# Channel shortening by lateral hydrogen diffusion

## The model and the claim

**Student:** An oxide transistor is patterned with a channel of length $L$ between hydrogen-rich source and drain regions, and is then heated for a time $t$ while its interconnect is made. The claim is that its effective length drops to

$$L_0=L-4\sqrt{Dt}\;\operatorname{erfcinv}\!\left(\frac{N_c}{N_s}\right).\tag{1}$$

I would have guessed that each side loses one diffusion length, $\sqrt{Dt}$. Where do the 4 and the inverse function come from?

**Lecturer:** From a model with five premises.

1. The channel occupies $0<x<L$. The concentration $N(x,t)$ of hydrogen donors is uniform across the thickness and width of the film.
2. At $t=0$ the channel contains no hydrogen.
3. The source and drain hold the two edges at $N=N_s$ throughout the anneal. Whatever they lose is replenished.
4. Hydrogen diffuses with a constant coefficient $D$, without drift, trapping or loss through the faces of the film.
5. The film is conductive where $N>N_c$, with $0<N_c<N_s$. Conductive stretches count as extensions of the source and drain, and the effective length $L_{\rm eff}$ is the length that remains.

The claim is that $L_{\rm eff}=L_0$ while the profiles from the two edges do not overlap.

**Student:** Diffusion profiles have tails, so they overlap from the start. As it stands, that condition is empty.

**Lecturer:** Then we must turn it into an inequality, and each derivation will do so. Take the convention

$$\operatorname{erfc}\eta=\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-s^2}\,ds .$$

This function falls steadily from 1 at $\eta=0$ to 0 at infinity, and $\operatorname{erfcinv}$ is its inverse. I abbreviate

$$u=\frac{N}{N_s},\qquad r=\frac{N_c}{N_s},\qquad w=2\sqrt{Dt},\qquad z=\operatorname{erfcinv}r .$$

Since $0<r<1$, the number $z$ is positive, and (1) reads $L_0=L-2wz$.

## First route: scaling of the diffusion equation

**Lecturer:** Treat the hydrogen as a continuum. Fick's law gives the flux $J=-D\,\partial N/\partial x$, and conservation of hydrogen gives $\partial N/\partial t=-\partial J/\partial x$. Together they yield

$$\frac{\partial u}{\partial t}=D\,\frac{\partial^2u}{\partial x^2}.\tag{2}$$

Begin with the source alone, next to a channel that extends over all $x>0$. Call the solution $v$. It is bounded and obeys $v(0,t)=1$ and $v(x,0)=0$. It depends on position and time through the single variable $\eta=x/w$.

**Student:** That sounds like a guess made by someone who knows the answer.

**Lecturer:** It follows from a symmetry. For any $\lambda>0$, form the function $v(\lambda x,\lambda^2t)$. Both sides of (2) acquire the factor $\lambda^2$, so it is again a solution. It is bounded, equals 1 at the edge and starts from zero. By the uniqueness theorem for bounded solutions of the diffusion equation, it is the same function as $v(x,t)$.

Now fix a reference time $t_*$ and choose $\lambda=\sqrt{t_*/t}$. Then $v(x,t)=v(x\sqrt{t_*/t},\,t_*)$, which is a function of $x/\sqrt t$. So we may write $v=f(\eta)$.

**Student:** And the factor 2 in $w$? You could have scaled with any other constant.

**Lecturer:** I could, and the constant would then reappear inside the solution. With this choice the derivatives are

$$\frac{\partial v}{\partial t}=-\frac{\eta}{2t}\,f'(\eta),\qquad \frac{\partial^2v}{\partial x^2}=\frac{f''(\eta)}{4Dt},$$

and (2) becomes

$$f''+2\eta f'=0 .\tag{3}$$

Multiplying by $e^{\eta^2}$ gives $(e^{\eta^2}f')'=0$, so $f'=Ce^{-\eta^2}$. The edge condition is $f(0)=1$. The initial condition is $f(\infty)=0$, because $t\to0$ at fixed $x>0$ sends $\eta$ to infinity. Hence

$$-1=\int_0^\infty f'\,d\eta=C\,\frac{\sqrt\pi}{2},$$

which fixes $C=-2/\sqrt\pi$. Integrating back from infinity,

$$v(x,t)=\operatorname{erfc}\frac{x}{w}.\tag{4}$$

The film is conductive where $v>r$, that is, up to a front at

$$x_c=wz=2\sqrt{Dt}\,\operatorname{erfcinv}r .$$

The drain produces the mirror image, with its front at $L-x_c$. The distance between the fronts is $L-2x_c$, which is (1).

**Student:** So one factor 2 belongs to the width of the profile, and the other counts the two edges. My guess missed that the front is set by a threshold: the smaller $N_c/N_s$, the farther out in the tail it lies. But you solved two half-line problems, and the real channel has both edges at once. It also contains the length $L$, which breaks your scaling.

**Lecturer:** It does, so I shall trap the two-edge solution $u$ between functions we know. The tool is the comparison principle: if two bounded solutions of (2) are ordered initially and on both edges, they stay ordered in between.

The function $v(x,t)$ starts from zero, equals 1 at the source and is below 1 at the drain. It therefore lies below $u$. The sum $v(x,t)+v(L-x,t)$ also solves (2), by linearity. It starts from zero and equals $1+\operatorname{erfc}(L/w)$ on both edges, so it lies above $u$. Thus

$$\operatorname{erfc}\frac xw\;\le\;u\;\le\;\operatorname{erfc}\frac xw+\operatorname{erfc}\frac{L-x}{w}.\tag{5}$$

In the half $x\le L/2$, the last term is at most its value at the midpoint,

$$\varepsilon=\operatorname{erfc}\frac{L}{2w}.$$

Every point with $x<wz$ is conductive, by the left inequality. Suppose that $2\varepsilon<r$. Then $w\operatorname{erfcinv}(r-\varepsilon)$ is less than $L/2$, and between that position and the midpoint the right inequality gives $u<(r-\varepsilon)+\varepsilon=r$. None of those points is conductive. The other half follows by symmetry, so

$$L-2w\operatorname{erfcinv}(r-\varepsilon)\;\le\;L_{\rm eff}\;\le\;L_0\qquad(2\varepsilon<r).\tag{6}$$

**Student:** Then (1) is an upper bound. How far below it can the true length be?

**Lecturer:** No farther than the width of this bracket. The derivative of $\operatorname{erfcinv}r$ is $-(\sqrt\pi/2)\,e^{z^2}$, so to first order in $\varepsilon$ the width is

$$\delta L=\sqrt\pi\,w\,e^{z^2}\varepsilon .\tag{7}$$

That gives "no overlap" its meaning: $\varepsilon\ll r$. The concentration that one edge alone produces at mid-channel must be small compared with $N_c$. Being small compared with $N_s$ is not the criterion.

## Second route: counting the paths of hopping atoms

**Student:** All of that hangs on a differential equation and two theorems about it. Can you reach (1) without them?

**Lecturer:** Yes, by counting. Divide the channel into sites $j=0,1,\dots,M$ at positions $x=ja$, with $L=Ma$. In each time interval $\tau$, every atom hops one site to the left or right, with probability $1/2$ each. Hops are independent of earlier hops and of other atoms. After $n$ steps the time is $t=n\tau$.

The interior sites start empty. At the start and after every step, the two edge sites are cleared and refilled to a mean occupancy $c_s$, which represents $N_s$. Let $c_j$ be the mean occupancy of site $j$ after $n$ steps, so that $u=c_j/c_s$.

**Student:** Atoms now enter at every step and from both sides. That looks harder than what we had.

**Lecturer:** Sort them by their time of entry. An atom on the interior site $j$ was placed on an edge some number $q$ of steps ago, with $1\le q\le n$, and has not touched an edge since. Each particular path of $q$ steps has probability $2^{-q}$. If $W_q(j)$ counts such paths from either edge to $j$, then

$$u=\sum_{q=1}^{n}2^{-q}\,W_q(j).$$

Now read each path backwards. It becomes a path that starts at $j$ and first touches an edge at step $q$. Left and right hops are equally likely, so the reversed path has the same probability $2^{-q}$. The sum is therefore the probability that one walker, started at $j$, touches an edge within $n$ steps.

Let this walker move on an unbounded line on which the two edges are mere marks. Call $A$ the event that it touches the source mark within $n$ steps, and $B$ the event that it touches the drain mark. Then

$$u=P(A\cup B).\tag{8}$$

**Student:** To know whether it ever touched the source, I need its whole history. The binomial distribution tells me where it ends, and no more.

**Lecturer:** A reflection converts the one question into the other. Let $X_n$ be the net displacement toward the source, counted in sites. A path that ends with $X_n\ge j$ has touched the source, since single hops cannot skip a site.

Next take a path that has touched the source but ends with $X_n<j$. Reverse the direction of every hop after the first touch. The new path ends with $X_n>j$ and has the same probability. Repeating the operation restores the original, so the correspondence is one to one. Adding the two classes gives

$$P(A)=P(X_n\ge j)+P(X_n>j).\tag{9}$$

The right side involves end points alone.

**Student:** I still see neither $D$ nor an error function.

**Lecturer:** Each hop has mean zero and variance $a^2$. Variances of independent hops add, so the displacement $aX_n$ has variance $na^2=a^2t/\tau$. Define

$$D=\frac{a^2}{2\tau},$$

which makes the variance $2Dt$. Let $a$ and $\tau$ tend to zero with $D$, $x$ and $t$ fixed. By the de Moivre–Laplace theorem the binomial distribution tends to a Gaussian of that variance. The two terms of (9) acquire the same limit, and

$$P(A)\to2\int_x^\infty\frac{e^{-\xi^2/4Dt}}{\sqrt{4\pi Dt}}\,d\xi=\frac{2}{\sqrt\pi}\int_{x/w}^\infty e^{-s^2}\,ds=\operatorname{erfc}\frac xw ,\tag{10}$$

where I substituted $\xi=ws$. In lattice terms the argument is $x/w=j/\sqrt{2n}$. For $n$ = 100 and $j$ = 24, the binomial count (9) gives 0.01651, and the limit (10) gives 0.01640.

The drain is a distance $L-x$ away, so $P(B)\to\operatorname{erfc}[(L-x)/w]$. The source alone makes a point conductive when $P(A)>r$, which means $x<wz$. The drain alone does so when $L-x<wz$. The stretch left between them has length $L-2wz$, and that is (1) again.

**Student:** You have once more treated the edges separately, and this time you have no comparison principle.

**Lecturer:** The probability of a union is at least that of one of its events, and at most the sum of the two:

$$P(A)\le P(A\cup B)\le P(A)+P(B).$$

With (8) and (10), this is inequality (5), now obtained from counting. The step from (5) to (6) used nothing but the monotonic fall of erfc and the symmetry of the channel, so the same bracket follows. The sum overcounts by the probability that the walker touches both edges.

**Student:** Then you should be able to remove the overcount and get the whole profile.

**Lecturer:** List the edges in the order in which the walker touches them, dropping immediate repeats. The list alternates between source and drain; call its length $\ell$. We want $u=P(\ell\ge1)$.

Let $A_k$ be the event that the list contains $k+1$ successive entries beginning with the source, and let $B_k$ be the same event beginning with the drain. If $\ell\ge k+2$, both occur. If $\ell=k+1$, one of them occurs. For a shorter list neither does. Therefore

$$P(A_k)+P(B_k)=P(\ell\ge k+1)+P(\ell\ge k+2).$$

Summed over $k$ with alternating signs, the right side telescopes to $P(\ell\ge1)$.

For $A_k$, the walker must first travel the distance $x$ to the source and then cross the channel $k$ times in alternating directions. Mirror every leg that points toward the drain. This maps those paths one to one onto paths that reach a distance $x+kL$ in a single direction, and (10) gives their probability. For $B_k$, replace $x$ by $L-x$. Hence

$$u=\sum_{k=0}^{\infty}(-1)^k\left[\operatorname{erfc}\frac{kL+x}{w}+\operatorname{erfc}\frac{(k+1)L-x}{w}\right].\tag{11}$$

The telescoping also shows that the error made by stopping the sum is no larger than the first omitted term.

## A scaled transistor in an interconnect anneal

**Student:** Does any of this matter for a channel of 100 nm at 350 °C?

**Lecturer:** Take a model oxide with $D=D_0\exp(-E_a/k_BT)$, where $T$ is the absolute temperature and $k_B$ is Boltzmann's constant. I assume $D_0$ = 10⁻³ cm²/s and $E_a$ = 1.6 eV. I also assume $N_s$ = 10²⁰ cm⁻³ and $N_c$ = 10¹⁸ cm⁻³. The numbers that follow belong to this model.

At $T$ = 623.15 K the coefficient is $D$ = 1.15 × 10⁻¹⁶ cm²/s. The threshold ratio is $r$ = 0.01, so $z$ = 1.821, and each edge takes 3.64 diffusion lengths where you guessed one.

After 60 min, $\sqrt{Dt}$ is 6.43 nm. Each front has advanced 23.4 nm, and (1) leaves 53.2 nm. The bracket width (7) is 2.4 × 10⁻⁵ nm.

The table compares the two bounds in (6) with the length found by solving $u=r$ in the series (11).

| $t$ (min) | $\varepsilon/r$ | Lower bound (nm) | From the series (nm) | $L_0$ (nm) |
|---|---|---|---|---|
| 30 | 7.3 × 10⁻¹³ | 66.88 | 66.88 | 66.88 |
| 60 | 3.8 × 10⁻⁶ | 53.17 | 53.17 | 53.17 |
| 120 | 0.010 | 33.68 | 33.77 | 33.77 |
| 210 | 0.33 | 7.80 | 11.02 | 12.38 |

**Student:** In the last row the formula overestimates the length by more than a nanometre. So I cannot set $L_0=0$ to find when source and drain are shorted?

**Lecturer:** That would give $t_0=L^2/(16Dz^2)$, or 274 min. At that moment $\varepsilon=r$, which violates the condition of (6).

Use the series instead. The probability of having touched an edge grows with time, and every term of (11) solves (2). Thus $\partial^2u/\partial x^2\ge0$, and the symmetric, convex profile has its minimum at the midpoint. The channel closes when that minimum reaches $r$. The first term of (11) gives $2\varepsilon$ there, so the closing time is

$$t_c=\frac{L^2}{16D\,[\operatorname{erfcinv}(r/2)]^2},\tag{12}$$

or 230 min. The first omitted term, $2\operatorname{erfc}(3L/2w)$, is then 7.5 × 10⁻¹⁷. The channel closes before $t_0$ because each edge needs to supply just half of $N_c$ at the midpoint. At that moment (1) still reports 8.24 nm.

The length from the series (11) drops steeply to zero at $t_c$, while $L_0$ runs on until $t_0$. The figure shows both against the anneal time, together with the lower bound in (6), for $L$ = 100 nm and $r$ = 0.01 at 350 °C. Up to about 120 min the three curves cannot be told apart, and they separate only as the overlap $\varepsilon$ becomes comparable with $r$.

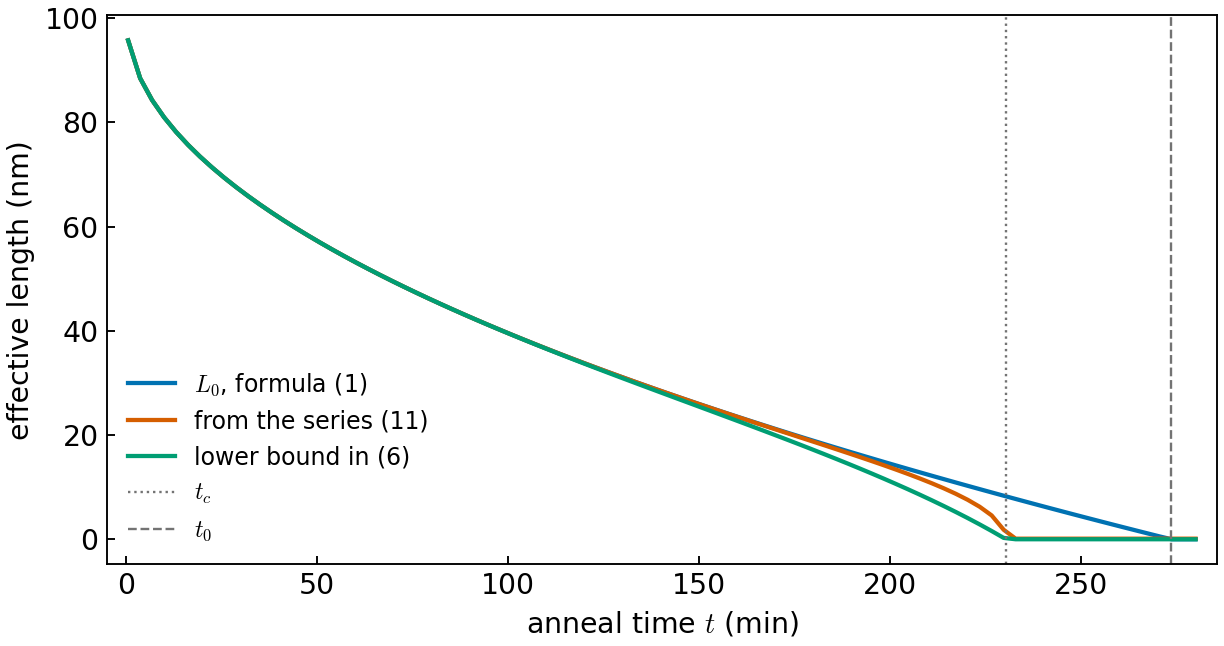

**Student:** Suppose I can tolerate a total shortening $\Delta L$ of 10 nm.

**Lecturer:** Inverting (1) gives the thermal budget

$$Dt\le\frac{(\Delta L)^2}{16z^2}.$$

At 350 °C the model allows 164 s. If the anneal must last 60 min, solve for the temperature instead:

$$T\le\frac{E_a}{k_B\ln\left[16z^2D_0t/(\Delta L)^2\right]},$$

which is 291 °C. The shortening $2wz$ does not contain $L$. For a fixed fractional loss and a fixed temperature, halving the channel length therefore divides the allowed time by four.

## What each route assumes

**Student:** The same function came out twice. Are the routes independent, or is one the other in disguise?

**Lecturer:** Neither derivation of (1) and (6) uses a result of the other. They share the five premises of the model, but they give the word "diffuses" different content.

| Ingredient | Scaling route | Counting route |
|---|---|---|
| Hydrogen | A continuous concentration | Mean occupancy of discrete sites |
| Motion | Fick's law and local conservation | Independent, unbiased hops of one site |
| Meaning of $D$ | Ratio of flux to negative gradient | Variance of displacement divided by $2t$ |
| Edges | Fixed boundary value | Sites refilled after each step |
| Origin of erfc | Scale invariance and uniqueness | Reflection and the Gaussian limit |
| Control of overlap | Comparison principle and linearity | Bounds on the probability of a union |

The first route takes no position on how an atom moves. The second does not presuppose Fick's law, but it needs the limit of many hops, with $a$ small against $w$ and $L$.

Its premises do imply the equation of the first. One step replaces $c_j$ by $(c_{j-1}+c_{j+1})/2$, so the change per unit time is

$$\frac{\Delta c_j}{\tau}=\frac{a^2}{2\tau}\,\frac{c_{j+1}-2c_j+c_{j-1}}{a^2}.$$

In the continuum limit this is (2), and the two definitions of $D$ coincide. The agreement of the routes therefore checks the calculation. It does not test the premises that they share.

**Student:** Then let me press on those. Donors carry charge, and $D$ might depend on concentration. Where did you use the absence of such effects?

**Lecturer:** A constant drift velocity would add a first derivative in $x$ to (2). That term scales with $\lambda$ while the others scale with $\lambda^2$, so the first route would lose its symmetry. In the second route, drift makes left and right hops unequally likely, and a reversed or reflected path no longer keeps its probability.

A coefficient $D(N)$ leaves the equation $\partial_tN=\partial_x[D(N)\,\partial_xN]$ invariant under the rescaling. Given uniqueness, the single-edge front still advances as $\sqrt t$. The first route needs constant $D$ after that point, to obtain (3) and with it the factor $\operatorname{erfcinv}r$, and again to add two solutions in (5). The second route needs it from the outset, when it gives each path a probability that ignores the other atoms.

**Student:** And if the source and drain merely start at $N_s$, with nothing to replenish them?

**Lecturer:** Then premise 3 is replaced, and the result changes. Let each region be semi-infinite, with the same $D$ as the channel. For the source, (3) now holds on the whole line, with $f(-\infty)=1$ and $f(\infty)=0$. The Gaussian integral doubles, so $C=-1/\sqrt\pi$ and $f=\tfrac12\operatorname{erfc}\eta$. The edge sits at $N_s/2$. For $r<1/2$, the two separate fronts leave the length

$$L-4\sqrt{Dt}\,\operatorname{erfcinv}\!\left(\frac{2N_c}{N_s}\right).$$

In our model this is 57.7 nm after 60 min, against 53.2 nm with replenishment. Comparing the two expressions shows that the $N_s$ in (1) is the concentration maintained at the channel edge during the anneal.